\section*{How deep does a pad press an abrasive into a film?}

A rigid sphere of diameter $d$ lies between a soft polishing pad above and a hard, flat film below. The pad yields around the sphere and pushes it into the film. The aim is the depth $\delta$ of the sphere's lowest point below the original film surface when the sphere has come to rest. The derivation stops at several points marked \textbf{Predict}; write down an answer before reading on.

\subsection*{Premises and conventions}

Write $R=d/2$ for the radius of the sphere. The premises are these.

\begin{enumerate}
\item The sphere is rigid. The pad and the film are the only bodies that exert a vertical force on it.
\item Pad and film are rigid--perfectly plastic: neither deflects elastically, and each deforms by yielding alone. Where the sphere makes a body yield, it meets a uniform pressure normal to its own surface, without friction. This pressure is $H_p$ for the pad and $H_w$ for the film, with $0<H_p<H_w$.
\item Both surfaces are flat before contact. Displaced material is taken up inside each body, so that the surface outside the indentation stays at its original level, with neither pile-up nor sink-in. A cavity keeps the shape that the sphere has pressed into it.
\item The pad approaches the film without reversing, and it continues to yield against the sphere. In the final state the sphere has entered the pad to a depth $p$ of at least $R$. This is the meaning of ``embedded'' here.
\end{enumerate}

Hardness means load divided by the \emph{projected} contact area, the area seen along the direction of the load. Step 1 shows that this convention agrees with the uniform normal pressure of premise 2.

\subsection*{Step 1. From pressure to force}

\textbf{Predict.} A uniform pressure $H$ acts on a spherical cap whose rim has radius $a$. Is the force along the axis $H$ times the curved area of the cap, or $H$ times the flat area $\pi a^2$?

Let $\theta$ be the angle between the axis of the cap and the radius to a point on it, and let the rim lie at $\theta_c$. A ring between $\theta$ and $\theta+d\theta$ has area $2\pi R^2\sin\theta\,d\theta$. The pressure acts along the local normal, so a fraction $\cos\theta$ of it points along the axis; the sideways parts cancel around the ring. Hence
\begin{equation}
F=\int_0^{\theta_c} H\cos\theta\;2\pi R^2\sin\theta\,d\theta
=\pi R^2H\sin^2\theta_c .
\label{eq:capforce}
\end{equation}
The rim has radius $a=R\sin\theta_c$, and therefore
\begin{equation}
F=\pi a^2H .
\label{eq:projected}
\end{equation}
The flat, projected area is the right one. The pressure $H$ is also the hardness in the convention chosen above.

\subsection*{Step 2. The force from the pad}

Let the sphere have entered the pad to a depth $p$, measured from the pad's original surface to the top of the sphere. For $p\le R$ the contact is a cap of height $p$. Its rim lies a distance $R-p$ from the centre plane, so Pythagoras' theorem gives
\begin{equation}
a_p^2=R^2-(R-p)^2=p(d-p),\qquad 0\le p\le R .
\label{eq:padrim}
\end{equation}

\textbf{Predict.} The pad now advances past the equator of the sphere, so that $p>R$. Does the force grow, shrink or stay the same?

Follow the wall of the cavity. The widest part of the sphere, its equator, presses a hole of radius $R$ into the pad. As the pad moves further down, this hole becomes a vertical cylinder of radius $R$. Below the equator the sphere is narrower than the cylinder, so its surface has left the wall. By premise 3 the wall does not flow back. The pad touches the upper hemisphere and exerts no pressure below the equator. In equation~\eqref{eq:capforce} the limit is then $\theta_c=\pi/2$, and
\begin{equation}
F_p=\pi R^2H_p=\frac{\pi d^2}{4}H_p,\qquad p\ge R .
\label{eq:padforce}
\end{equation}
The force stays the same. Equation~\eqref{eq:padrim} gives the same value at $p=R$, so the two ranges join without a jump.

It is instructive to see what happens if equation~\eqref{eq:padrim} is carried past the equator by mistake. Let the pad come down until it touches the film around the sphere. Then $p=d-\delta$, and the formula would give $a_p^2=\delta(d-\delta)$. Step 3 will show that this is also the squared contact radius on the film. Equal areas would balance for $H_p=H_w$ alone, against premise 2. The vertical cavity wall removes this contradiction.

\subsection*{Step 3. The force the film can carry}

The sphere enters the film as a cap of height $\delta$. For $0\le\delta\le R$ the geometry is that of equation~\eqref{eq:padrim}:
\begin{equation}
a^2=R^2-(R-\delta)^2=\delta(d-\delta).
\label{eq:filmrim}
\end{equation}
At rest the whole circular contact bears load. With equation~\eqref{eq:projected}, the yielding film carries
\begin{equation}
F_w=\pi\,\delta(d-\delta)\,H_w .
\label{eq:filmforce}
\end{equation}

\textbf{Predict.} Why does the sphere stop sinking at all, when the pressure under it stays at $H_w$?

It stops because the area grows. The derivative of $\delta(d-\delta)$ is $d-2\delta$, which is positive for $\delta<R$. The load the film can carry thus rises steadily from zero at $\delta=0$ to $\pi R^2H_w$ at $\delta=R$. The pad's load $\pi R^2H_p$ lies between these two values because $0<H_p<H_w$. There is exactly one depth between $0$ and $R$ at which the load the film can carry equals the pad's load.

The loading history leads to this depth. While the pad is moving from $p=0$ to $p=R$, its force rises by equation~\eqref{eq:padrim}, and the sphere sinks until the film's capacity matches it. Beyond $p=R$ the force of the pad is constant, so the sphere sinks no further.

\subsection*{Step 4. Balance and the full solution}

The sphere is at rest, so the two vertical forces are equal in magnitude. Equations~\eqref{eq:padforce} and \eqref{eq:filmforce} give
\begin{equation}
\delta(d-\delta)\,H_w=\frac{d^2}{4}H_p .
\label{eq:balance}
\end{equation}
Introduce the hardness ratio $h=H_p/H_w$, which lies between 0 and 1. Division by $H_w$ and rearrangement give the quadratic equation
\begin{equation}
\delta^2-d\,\delta+\frac{h\,d^2}{4}=0,
\label{eq:quadratic}
\end{equation}
whose roots are
\begin{equation}
\delta_\pm=\frac d2\left(1\pm\sqrt{1-h}\right).
\label{eq:roots}
\end{equation}

\textbf{Predict.} Which root describes the sphere?

Step 3 placed the solution between $0$ and $R=d/2$. The root $\delta_+$ exceeds $d/2$ and is excluded. Therefore
\begin{equation}
\delta=\frac d2\left(1-\sqrt{1-h}\right).
\label{eq:exact}
\end{equation}

Check this by hand for $h=3/4$. The square root is $1/2$, so $\delta=d/4$. Then $\delta(d-\delta)=3d^2/16$, which equals $hd^2/4$, as equation~\eqref{eq:balance} requires.

\subsection*{Step 5. A film much harder than the pad}

For small $h$, equation~\eqref{eq:exact} subtracts two nearly equal numbers. Multiply and divide by $1+\sqrt{1-h}$ to remove the subtraction. Since $(1-\sqrt{1-h})(1+\sqrt{1-h})=h$,
\begin{equation}
\delta=\frac{d}{2}\,\frac{h}{1+\sqrt{1-h}} .
\label{eq:rational}
\end{equation}

\textbf{Predict.} What does the denominator become as $h$ tends to zero, and what is the resulting depth?

The denominator tends to 2. To leading order in $h$ the depth is
\begin{equation}
\boxed{\;\delta_0=\frac{d}{4}\,\frac{H_p}{H_w}\;}
\qquad (H_p\ll H_w).
\label{eq:result}
\end{equation}

The error of this formula can be found in closed form. Write $s=\sqrt{1-h}$, so that $h=(1-s)(1+s)$. Equations~\eqref{eq:rational} and \eqref{eq:result} give
\begin{equation}
\frac{\delta}{\delta_0}-1=\frac{2}{1+s}-1=\frac{1-s}{1+s}
=\frac{h}{(1+s)^2}.
\label{eq:excess}
\end{equation}
Because $0<s<1$, the denominator lies between 1 and 4. The leading formula is therefore too small, by a relative amount between $h/4$ and $h$. The hand check fits: for $h=3/4$ the leading formula gives $3d/16$, the full depth is $d/4$, and the excess is $1/3$, between $3/16$ and $3/4$.

The two curves leave the origin together, and the full solution then bends upwards, away from the straight line of the leading formula. Plotted against the hardness ratio $h$ are the depths from equations~\eqref{eq:rational} and \eqref{eq:result}, each divided by the diameter $d$, for an embedded sphere at rest.

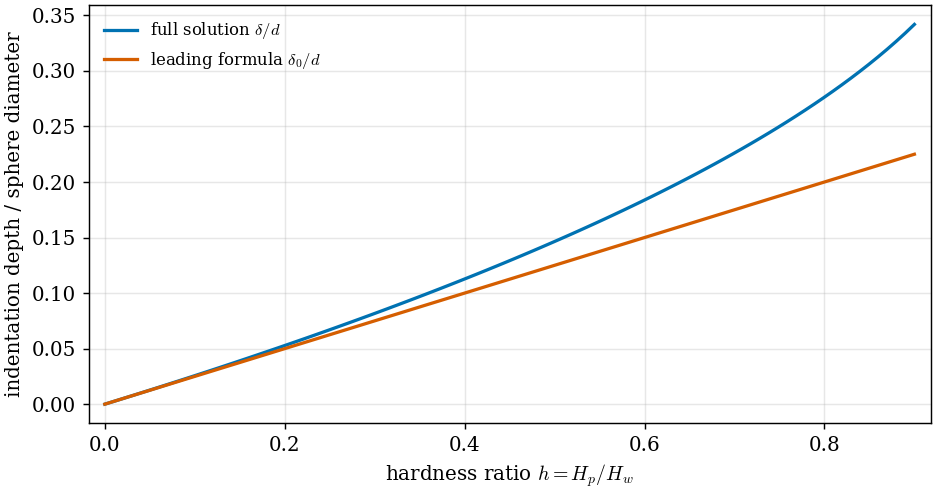

\subsection*{Step 6. Reading the result}

\textbf{Where does the factor $1/4$ come from?} For a shallow indentation $\delta(d-\delta)$ tends to $d\,\delta$, so the film's contact area is $\pi d\,\delta$. The pad acts on the area $\pi d^2/4$. Equating $\pi d\,\delta H_w$ with $\pi d^2H_p/4$ reproduces equation~\eqref{eq:result}.

\textbf{Predict.} The pad hardness is reduced to one quarter, with $d$ and $H_w$ unchanged. By what factors do the depth and the contact radius change?

The depth $\delta_0$ falls to one quarter. For the contact radius, insert equation~\eqref{eq:balance} into equation~\eqref{eq:filmrim}:
\begin{equation}
a=\frac d2\sqrt{\frac{H_p}{H_w}} .
\label{eq:radius}
\end{equation}
This radius falls to one half. It follows from the force balance without the small-$h$ step. The indentation is shallow and wide, since $a/\delta_0=2/\sqrt h$ grows without bound as $h$ tends to zero.

\textbf{Predict.} The machine presses harder on the pad, while every premise continues to hold. Does each embedded sphere go deeper?

It does not. The nominal polishing pressure appears nowhere in equation~\eqref{eq:balance}. Each embedded sphere receives the load $\pi R^2H_p$, fixed by its size and by the pad's hardness.

\textbf{Predict.} The words ``at rest'' entered in Step 3. Suppose instead that the sphere slides, that the rear half of its film contact carries no load, and that the front half still meets the pressure $H_w$. Let the pad's vertical force be unchanged. What is the new depth?

By symmetry, half of the circular contact supplies half of the vertical force at a given depth. The balance becomes
\begin{equation}
\frac12\,\delta(d-\delta)H_w=\frac{d^2}{4}H_p ,
\label{eq:sliding}
\end{equation}
which is equation~\eqref{eq:balance} with $H_p$ replaced by $2H_p$. To leading order the depth is $dH_p/(2H_w)$, twice the value at rest. The factor $1/4$ thus belongs to a contact that bears load over its full circle.

\subsection*{Numerical illustration}

Take a model of a ceria abrasive on a silicon nitride film under a soft finishing pad. The abrasive is a rigid sphere with $d=$ 150 nm. The pad hardness is assumed to be 10 MPa and the film hardness 20 GPa. The pad has come down to the film around the sphere, so that $p=d-\delta$.

\textbf{Predict.} Estimate the depth from equation~\eqref{eq:result}. Is it nearer to the size of the abrasive or to the size of an atom?

The steps are as follows.

\begin{enumerate}
\item The hardness ratio is $h=$ 5.00 × 10⁻⁴.
\item The pad's load on the sphere, from equation~\eqref{eq:padforce}, is 1.77 × 10⁻⁷ N.
\item The contact radius on the film, from equation~\eqref{eq:radius}, is 1.68 nm.
\item The leading formula~\eqref{eq:result} gives $\delta_0=$ 0.0187500 nm.
\item The full solution~\eqref{eq:rational} gives $\delta=$ 0.0187523 nm, a relative excess of 1.25 × 10⁻⁴. This lies between $h/4$ and $h$, as equation~\eqref{eq:excess} demands.
\end{enumerate}

The depth $\delta$ is smaller than $R$, so $p=d-\delta$ exceeds $R$ and the sphere is embedded as premise 4 requires.

The depth is also smaller than the Bohr radius, 0.0529 nm. It is the displacement of a continuous surface in the model, and it does not count removed atomic layers. The model contains no elastic response, so this value does not decide whether an elastic--plastic film would yield under the same load. With the assumed hardnesses, the rigid--plastic model gives an indentation depth at rest of 0.0188 nm.